# Bipartite information flow and local second laws

## Problem 1. Splitting the rate of change of the mutual information

A Markov process has a finite set of states $(x,y)$, where $x$ labels a subsystem X and $y$ a subsystem Y. The process is *bipartite*: X and Y never jump together. X jumps from $x'$ to $x$ at fixed $y$ with the rate $W^y_{xx'}$, and Y jumps from $y'$ to $y$ at fixed $x$ with the rate $U^x_{yy'}$. The joint probability $p(x,y)$ is positive and has the marginals $p_X(x)$ and $p_Y(y)$. Logarithms are natural. The entropy of X is $S_X=-k_B\sum_x p_X\ln p_X$, and $S_Y$ and the joint entropy $S_{XY}$ are formed in the same way from $p_Y$ and $p$. The mutual information is

$$I=\sum_{x,y}p\,i,\qquad i(x,y)=\ln\frac{p(x,y)}{p_X(x)\,p_Y(y)},$$

so that $S_{XY}=S_X+S_Y-k_BI$.

Show that $dI/dt$ is the sum of a term carried by the jumps of X and a term carried by the jumps of Y.

**Solution.** Define the net currents

$$J^y_{xx'}=W^y_{xx'}\,p(x',y)-W^y_{x'x}\,p(x,y),$$

$$K^x_{yy'}=U^x_{yy'}\,p(x,y')-U^x_{y'y}\,p(x,y).$$

Each changes sign when its lower indices are exchanged. Since there are no joint jumps, the master equation is

$$\partial_t p(x,y)=\sum_{x'}J^y_{xx'}+\sum_{y'}K^x_{yy'}. \tag{1}$$

The derivative of $I$ is $\sum(\partial_tp)\,i+\sum p\,\partial_t i$. The second sum equals $\sum\partial_tp-\sum\partial_tp_X-\sum\partial_tp_Y$, and each of these three terms vanishes by normalisation. Hence $dI/dt=\sum(\partial_tp)\,i$.

Put the states of each subsystem in any fixed order. For any function $\phi(x)$, the antisymmetry of the current gives

$$\sum_{x,x'}J^y_{xx'}\,\phi(x)=\sum_{x>x'}J^y_{xx'}\,[\phi(x)-\phi(x')], \tag{2}$$

and the same holds for $K$. Insert (1) into $dI/dt$ and apply (2) with $\phi=i$. In a jump of X the factor $p_Y(y)$ cancels from the difference of $i$, which leaves a ratio of the conditional probabilities $p(y|x)=p(x,y)/p_X(x)$. In a jump of Y the factor $p_X(x)$ cancels. The result is

$$\frac{dI}{dt}=\dot I_X+\dot I_Y, \tag{3}$$

$$\dot I_X=\sum_{y,\;x>x'}J^y_{xx'}\ln\frac{p(y|x)}{p(y|x')},\qquad \dot I_Y=\sum_{x,\;y>y'}K^x_{yy'}\ln\frac{p(x|y)}{p(x|y')}. \tag{4}$$

These are the *information flows*. A positive $\dot I_Y$ means that the jumps of Y increase the mutual information, and a negative $\dot I_X$ means that the jumps of X decrease it. Throughout, a dot marks a rate or flow, while $d/dt$ marks the time derivative of a function of the state or of its distribution.

## Problem 2. The local second laws

Suppose that the reverse of every allowed jump is allowed, and that the rates obey local detailed balance: a jump $x'\to x$ at fixed $y$ raises the entropy of the reservoir of X by $k_B\ln(W^y_{xx'}/W^y_{x'x})$, and likewise for Y with the rates $U$. Derive an entropy balance with a non-negative production for each subsystem, and compare the sum of the two with the second law of the whole.

**Solution.** The mean rate at which X delivers entropy to its reservoir is

$$\dot S_{\mathrm{res},X}=k_B\sum_{y,\;x>x'}J^y_{xx'}\ln\frac{W^y_{xx'}}{W^y_{x'x}}.$$

Summing (1) over $y$ removes the currents $K$ by antisymmetry, so $\partial_tp_X=\sum_{y,x'}J^y_{xx'}$. Equation (2) with $\phi=-\ln p_X$ then gives

$$\frac{dS_X}{dt}=k_B\sum_{y,\;x>x'}J^y_{xx'}\ln\frac{p_X(x')}{p_X(x)}.$$

Now define

$$\sigma_X=k_B\sum_{y,\;x>x'}J^y_{xx'}\ln\frac{W^y_{xx'}\,p(x',y)}{W^y_{x'x}\,p(x,y)},$$

where the sum runs over the allowed jumps. Every term has the form $(a-b)\ln(a/b)$ with positive $a$ and $b$. The two factors have the same sign, so $\sigma_X\ge0$, and $\sigma_X=0$ is equivalent to the vanishing of all currents of X.

With $p(x,y)=p_X(x)\,p(y|x)$ the logarithm splits into three parts:

$$\ln\frac{W^y_{xx'}}{W^y_{x'x}}+\ln\frac{p_X(x')}{p_X(x)}-\ln\frac{p(y|x)}{p(y|x')}.$$

They produce $\dot S_{\mathrm{res},X}$, $dS_X/dt$ and $-k_B\dot I_X$ in turn. The same steps apply to Y with $U$ and $K$. The *local second laws* are therefore

$$\sigma_X=\frac{dS_X}{dt}+\dot S_{\mathrm{res},X}-k_B\dot I_X\ge0, \tag{5}$$

$$\sigma_Y=\frac{dS_Y}{dt}+\dot S_{\mathrm{res},Y}-k_B\dot I_Y\ge0. \tag{6}$$

Adding them, and using (3) and $S_{XY}=S_X+S_Y-k_BI$, gives

$$\sigma_X+\sigma_Y=\frac{dS_{XY}}{dt}+\dot S_{\mathrm{res},X}+\dot S_{\mathrm{res},Y}\ge0.$$

This is the second law of the whole. The bipartite structure divides its entropy production into two parts that are separately non-negative.

## Problem 3. The steady state

Let the rates be constant and the distribution stationary. How fast can X lower the entropy of its reservoir, and what does this require of Y?

**Solution.** In a steady state $S_X$, $S_Y$ and $I$ are constant. Equation (3) gives $\dot I_X=-\dot I_Y$, and (5) and (6) become

$$\sigma_X=\dot S_{\mathrm{res},X}+k_B\dot I_Y\ge0,\qquad \sigma_Y=\dot S_{\mathrm{res},Y}-k_B\dot I_Y\ge0.$$

Together they form the chain

$$-\dot S_{\mathrm{res},X}\;\le\;k_B\dot I_Y\;\le\;\dot S_{\mathrm{res},Y}. \tag{7}$$

X can thus lower the entropy of its reservoir at a rate of at most $k_B\dot I_Y$. To sustain this information flow, Y has to deliver at least $k_B\dot I_Y$ to its own reservoir. If X and Y are statistically independent, then $i=0$, both flows in (4) vanish, and X cannot lower the entropy of its reservoir.

Let the reservoir of X have the temperature $T$, and count the heat flow $\dot Q_X$ as positive when it enters the reservoir. Then $\dot S_{\mathrm{res},X}=\dot Q_X/T$, and the heat drawn from the reservoir obeys

$$-\dot Q_X\le k_BT\,\dot I_Y. \tag{8}$$

When $\dot Q_X<0$, the flow $\dot I_Y$ is positive and we can define the efficiency with which X uses it:

$$\varepsilon=\frac{-\dot Q_X}{k_BT\,\dot I_Y}=1-\frac{\sigma_X}{k_B\dot I_Y},\qquad 0<\varepsilon\le1.$$

## Problem 4. Continuous variables with inertia

Now X is a particle of mass $m$ with position $x$ and velocity $v$, and Y is an overdamped coordinate $y$:

$$\frac{dx}{dt}=v,\qquad m\frac{dv}{dt}=f(x,y)-\gamma v+\sqrt{2\gamma k_BT}\,\xi_1,$$

$$\frac{dy}{dt}=u(x,y)+\sqrt{2}\sqrt{D}\,\xi_2.$$

The friction coefficient $\gamma$ and the diffusion coefficient $D$ are positive constants. The Gaussian white noises have zero mean and are independent, with $\langle\xi_a(t)\xi_b(t')\rangle=\delta_{ab}\,\delta(t-t')$. The coordinate $y$ is even under time reversal and has a mobility $\mu$ and a reservoir of temperature $T_Y$, with $D=\mu k_BT_Y$. The force on it is $u/\mu$. The two forces need not derive from a common potential. The density $p(x,v,y)$ is smooth and positive and decays fast enough for boundary terms to vanish.

Show that (3), (5) and (6) hold, with integrals in place of sums.

**Solution.** The Fokker–Planck equation is $\partial_tp=-\partial_xJ_x-\partial_vJ_v-\partial_yJ_y$, with

$$J_x=vp,\qquad J_v=\frac fm\,p+J_{\mathrm{irr}},\qquad J_y=up-D\,\partial_yp,$$

$$J_{\mathrm{irr}}=-\frac\gamma m\,vp-D_v\,\partial_vp,\qquad D_v=\frac{\gamma k_BT}{m^2}.$$

Because the noises are independent, there is no mixed derivative $\partial_v\partial_y p$. The equation separates into a part that moves X and a part that moves Y, as (1) does. Below, $\int$ runs over $x$, $v$ and $y$. Integrating $dI/dt=\int(\partial_tp)\,i$ by parts gives (3) with

$$\dot I_X=\int(J_x\,\partial_xi+J_v\,\partial_vi),\qquad \dot I_Y=\int J_y\,\partial_yi.$$

Insert $i=\ln p-\ln p_X-\ln p_Y$, where $p_X=p_X(x,v)$. In $\dot I_X$ the term with $p_Y$ drops out, and the term with $p_X$ equals $k_B^{-1}dS_X/dt$. In the term with $\ln p$, the reversible currents contribute $\int[v\,\partial_xp+(f/m)\,\partial_vp]=0$, since $v$ does not depend on $x$ and $f$ does not depend on $v$. Treating $\dot I_Y$ in the same way, we obtain

$$\dot I_X=\frac1{k_B}\frac{dS_X}{dt}+\int J_{\mathrm{irr}}\,\partial_v\ln p,\qquad \dot I_Y=\frac1{k_B}\frac{dS_Y}{dt}+\int J_y\,\partial_y\ln p. \tag{9}$$

The reservoir of X acts through $J_{\mathrm{irr}}$, which changes the mean kinetic energy at the rate $m\int vJ_{\mathrm{irr}}$. The heat flow into this reservoir is therefore

$$\dot Q_X=T\dot S_{\mathrm{res},X}=-m\int vJ_{\mathrm{irr}}=\gamma\left(\langle v^2\rangle-\frac{k_BT}{m}\right). \tag{10}$$

The overdamped coordinate passes the power $\int(u/\mu)J_y$ of its force to its reservoir as heat. Division by $T_Y$ gives

$$\dot S_{\mathrm{res},Y}=\frac{k_B}{D}\int uJ_y=k_B\left(\frac{\langle u^2\rangle}{D}+\langle\partial_yu\rangle\right). \tag{11}$$

Form the combinations (5) and (6) from (9), (10) and (11):

$$\sigma_X=-k_B\int J_{\mathrm{irr}}\left(\frac{mv}{k_BT}+\partial_v\ln p\right),\qquad \sigma_Y=k_B\int J_y\left(\frac uD-\partial_y\ln p\right).$$

By the definitions of the currents, the first bracket is $-J_{\mathrm{irr}}/(D_vp)$ and the second is $J_y/(Dp)$. Hence

$$\sigma_X=k_B\int\frac{J_{\mathrm{irr}}^2}{D_v\,p}\ge0,\qquad \sigma_Y=k_B\int\frac{J_y^2}{D\,p}\ge0. \tag{12}$$

The steady-state results (7) and (8) follow from (3), (5) and (6), so they hold here as well.

## Problem 5. A cantilever with a low-pass memory

Model a cantilever as a single mode of mass $m$, stiffness $k$ and friction coefficient $\gamma$. A memory $y$ follows the deflection $x$ with the time constant $\tau$, and an actuator applies the feedback force $gy$. In the equations of Problem 4,

$$f=-kx+gy,\qquad u=\frac{x-y}{\tau},\qquad D=\frac{\ell^2}{\tau},\qquad 0<g<k.$$

Without noise, $y(t)=\tau^{-1}\int_{-\infty}^te^{-(t-t')/\tau}x(t')\,dt'$, so the memory is a low-pass filter. The length $\ell$ measures its noise: at fixed $x$ the stationary variance of $y$ is $D\tau=\ell^2$.

Show that the loop is stable. Find the stationary covariances and the heat flow $\dot Q_X$.

**Solution.** Noise-free solutions proportional to $e^{\lambda t}$ require $(m\lambda^2+\gamma\lambda+k)(\tau\lambda+1)=g$, that is,

$$m\tau\lambda^3+(m+\gamma\tau)\lambda^2+(\gamma+k\tau)\lambda+k-g=0.$$

All coefficients are positive. By the Routh–Hurwitz criterion, the roots then have negative real parts if the product of the two middle coefficients exceeds that of the two outer ones. The difference is

$$(m+\gamma\tau)(\gamma+k\tau)-m\tau(k-g)=\gamma\tau\,\Gamma,\qquad \Gamma=\gamma+\frac m\tau+k\tau+\frac{gm}{\gamma},$$

which is positive. The loop is stable, and since it is linear, its steady state is a Gaussian of zero mean. The covariance matrix is positive definite, because the noises drive $v$ and $y$ directly and reach $x$ through $v$.

Write $C_{xx}=\langle x^2\rangle$, $C_{xy}=\langle xy\rangle$ and so on, and abbreviate $q=\langle vy\rangle$. Stationarity of $\langle x^2\rangle$ gives $C_{xv}=0$. Stationarity of $\langle xy\rangle$, $\langle y^2\rangle$ and $\langle v^2\rangle$ gives, in turn,

$$C_{xy}=C_{xx}+\tau q,\qquad C_{yy}=C_{xy}+\ell^2,\qquad mC_{vv}=k_BT+\frac{gm}{\gamma}\,q. \tag{13}$$

Stationarity of $\langle xv\rangle$ and $\langle vy\rangle$ gives

$$mC_{vv}=kC_{xx}-gC_{xy},\qquad gC_{yy}-kC_{xy}=\left(\gamma+\frac m\tau\right)q.$$

Eliminate $C_{xx}$ and $C_{yy}$ from these two equations with (13):

$$(k-g)\,C_{xy}=mC_{vv}+k\tau q=g\ell^2-\left(\gamma+\frac m\tau\right)q. \tag{14}$$

Inserting $mC_{vv}$ from (13) into the last equality yields $\Gamma q=g\ell^2-k_BT$, or

$$q=-\frac{k_BT\,(1-\theta)}{\Gamma},\qquad \theta=\frac{g\ell^2}{k_BT}. \tag{15}$$

Equations (13) and (14) now fix every covariance. Define the kinetic temperature by $k_BT_{\mathrm{kin}}=mC_{vv}$. Then (13) and (10) give

$$T_{\mathrm{kin}}=T\left[1-\frac{gm}{\gamma\Gamma}(1-\theta)\right],\qquad \dot Q_X=\frac{\gamma k_B}{m}\,(T_{\mathrm{kin}}-T)=gq. \tag{16}$$

The heat flow equals the mean power $g\langle yv\rangle$ of the feedback force, as the first law requires in a steady state. For $\theta<1$ it is negative: the cantilever has $T_{\mathrm{kin}}<T$, draws heat from its reservoir and passes it to the actuator as work.

## Problem 6. Information flow in the loop

For the steady state of Problem 5, find both information flows, both entropy productions and $\dot S_{\mathrm{res},Y}$. For $\theta<1$, bound the efficiency and the kinetic temperature.

**Solution.** *Information flows.* Since $C_{xv}=0$, the variables $x$, $v$ and

$$r=y-\frac{C_{xy}}{C_{xx}}\,x-\frac{q}{C_{vv}}\,v$$

are uncorrelated Gaussians and hence independent. The variance of $r$ is the conditional variance of the memory at given $x$ and $v$. With (13) it is

$$V=C_{yy}-\frac{C_{xy}^2}{C_{xx}}-\frac{q^2}{C_{vv}}=\ell^2-\tau q-\frac{\tau^2q^2}{C_{xx}}-\frac{q^2}{C_{vv}}. \tag{17}$$

Up to a constant, $\ln p=-\frac{1}{2}\left(x^2/C_{xx}+v^2/C_{vv}+r^2/V\right)$. Therefore

$$\partial_y\ln p=-\frac rV,\qquad \partial_v\ln p=-\frac{v}{C_{vv}}+\frac{q\,r}{C_{vv}V}.$$

In (9) the entropies are constant. Inserting the currents and integrating the drift terms by parts gives

$$\dot I_Y=\frac1\tau-D\,\langle(\partial_y\ln p)^2\rangle=\frac1\tau\left(1-\frac{\ell^2}{V}\right), \tag{18}$$

$$\dot I_X=\frac\gamma m-D_v\left(\frac1{C_{vv}}+\frac{q^2}{VC_{vv}^2}\right)=\frac{\dot Q_X}{k_BT_{\mathrm{kin}}}-\frac{\gamma Tq^2}{k_BVT_{\mathrm{kin}}^2}. \tag{19}$$

The last step uses (16). By Problem 3 these two expressions are equal and opposite. Equation (18) shows that $\dot I_Y<1/\tau$, so by (8) this memory cannot support a heat extraction above $k_BT/\tau$.

*Entropy balance of the cantilever.* Insert (19) into $\sigma_X=\dot Q_X/T-k_B\dot I_X$ and use (16):

$$\sigma_X=\frac{\gamma k_B}{m}\,\frac{(T-T_{\mathrm{kin}})^2}{T\,T_{\mathrm{kin}}}+\frac{\gamma Tq^2}{VT_{\mathrm{kin}}^2}. \tag{20}$$

*Entropy balance of the memory.* From (13), $\langle(x-y)^2\rangle=\ell^2-\tau q$, and (11) becomes

$$\dot S_{\mathrm{res},Y}=-\frac{k_B\,q}{\ell^2}. \tag{21}$$

In terms of the independent variables, $J_y/p=u+Dr/V=-qx/C_{xx}-qv/(\tau C_{vv})-\dot I_Y\,r$. Equation (12) then gives

$$\sigma_Y=\frac{k_B\tau}{\ell^2}\left(\frac{q^2}{C_{xx}}+\frac{q^2}{\tau^2C_{vv}}+V\dot I_Y^2\right). \tag{22}$$

Both productions are sums of non-negative terms. In their sum the information flows cancel, leaving

$$\sigma_X+\sigma_Y=\frac{gq}{T}-\frac{k_Bq}{\ell^2}=\frac{k_B^2T\,(1-\theta)^2}{\Gamma\ell^2}.$$

At $\theta=1$ we have $q=0$ and $V=\ell^2$, so the heat flows, the information flows and both productions vanish.

*Bounds.* For $\theta<1$ the last term of (19) is nonzero, and $\dot I_Y=-\dot I_X>-\dot Q_X/(k_BT_{\mathrm{kin}})$. With the definition of $\varepsilon$ and with (16), this is equivalent to each of

$$\varepsilon<\frac{T_{\mathrm{kin}}}{T},\qquad T_{\mathrm{kin}}>\frac{T}{1+m\dot I_Y/\gamma}. \tag{23}$$

Cooling this cantilever to a small fraction of $T$ thus requires an information flow that is large compared with its damping rate $\gamma/m$.

## Problem 7. The balance of a model cantilever

Take a reservoir at $T$ = 300 K and the following assumed parameters of a model cantilever and its loop:

- mass $m$ = 1.0 × 10⁻¹² kg, stiffness $k$ = 0.01 N/m and friction coefficient $\gamma$ = 1.0 × 10⁻⁹ kg/s;
- gain $g$ = 0.001 N/m, time constant $\tau$ = 1.0 × 10⁻⁵ s and memory noise $\ell$ = 0.5 nm.

(a) Evaluate the heat flow and the information flow, and check the local second laws.

(b) Repeat the calculation for the assumed noise levels $\ell$ = 0.1 nm and $\ell$ = 3 nm, and interpret the results.

**Solution.** (a) The parameters give $\Gamma$ = 1.20 × 10⁻⁶ kg/s and $\theta$ = 0.0604, which is below 1. From (15), $q$ = −3.24 × 10⁻¹⁵ m²/s. By (16) the cantilever is cooled to $T_{\mathrm{kin}}$ = 65.3 K and draws the heat flow $-\dot Q_X$ = 3.24 × 10⁻¹⁸ W from its reservoir.

Equations (13) and (14) give $C_{xx}$ = 0.0966 nm², and (17) gives $V$ = 0.2599 nm². The information flow of the memory, from (18), is $\dot I_Y$ = 3800 s⁻¹. Equation (19) gives $\dot I_X$ = −3800 s⁻¹, so the cantilever uses up correlation at the rate at which the memory creates it.

The entropy flows to the reservoirs are $\dot S_{\mathrm{res},X}/k_B$ = −782 s⁻¹ and, from (21), $\dot S_{\mathrm{res},Y}/k_B$ = 1.30 × 10⁴ s⁻¹. The first is negative, although the entropy of the cantilever is constant. With the information terms included, both balances are positive and agree with (20) and (22):

- $\sigma_X/k_B=\dot S_{\mathrm{res},X}/k_B+\dot I_Y$ = 3020 s⁻¹;
- $\sigma_Y/k_B=\dot S_{\mathrm{res},Y}/k_B-\dot I_Y$ = 9160 s⁻¹.

The bound (8) allows a heat extraction of up to $k_BT\dot I_Y$ = 1.57 × 10⁻¹⁷ W. The efficiency is $\varepsilon$ = 0.206, below the limit $T_{\mathrm{kin}}/T$ = 0.218 of (23). The corresponding lower bound on the kinetic temperature is 62.5 K.

(b) The same formulas give the following values. In each row the last three entries increase from left to right, as (7) demands.

| $\ell$ (nm) | $\theta$ | $T_{\mathrm{kin}}$ (K) | $-\dot S_{\mathrm{res},X}/k_B$ (s⁻¹) | $\dot I_Y$ (s⁻¹) | $\dot S_{\mathrm{res},Y}/k_B$ (s⁻¹) |
|---|---|---|---|---|---|
| 0.1 | 0.00241 | 50.8 | 831 | 1.35 × 10⁴ | 3.44 × 10⁵ |
| 0.5 | 0.0604 | 65.3 | 782 | 3800 | 1.30 × 10⁴ |
| 3 | 2.17 | 593 | −977 | −494 | −449 |

Reducing the noise from 0.5 nm to 0.1 nm multiplies the extracted heat flow by 1.06 and the entropy output of the memory by 26.5. As $\ell\to0$, equations (15) and (16) show that $-\dot Q_X$ approaches the finite value $gk_BT/\Gamma$, whereas (21) grows without bound as $1/\ell^2$.

The flows change sign at $\theta=1$, that is, at $\ell=\sqrt{k_BT/g}$ = 2.04 nm. The last row lies beyond this value, and there the roles are exchanged. The feedback heats the cantilever, the motion of the cantilever creates the correlation ($\dot I_X>0$), and the memory lowers the entropy of its own reservoir at a rate below $k_B\dot I_X$. In the first two rows the memory creates the correlation, and the cantilever lowers the entropy of its reservoir at a rate below $k_B\dot I_Y$.

The three flows of the chain (7), divided by $k_B$, are plotted against the memory noise $\ell$ at $T$ = 300 K, with the other parameters as in (a). The information flow $\dot I_Y$ stays between the two entropy flows, and its distances from the lower and the upper curve are $\sigma_X/k_B$ and $\sigma_Y/k_B$. The curves touch at $\ell$ = 2.04 nm, where all three pass through zero and the feedback turns from cooling the cantilever to heating it.

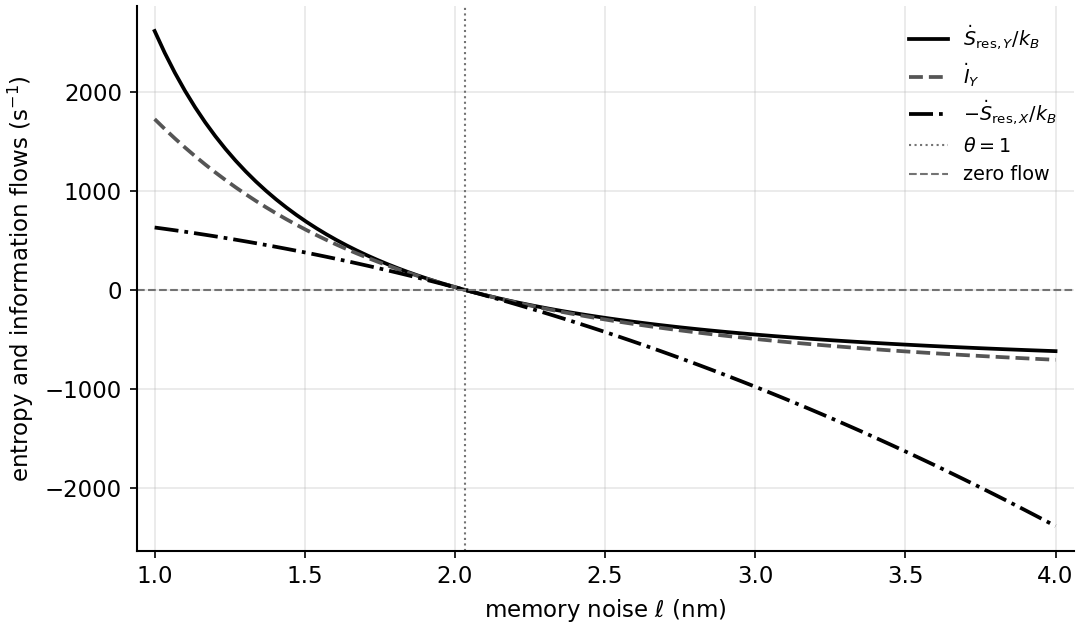

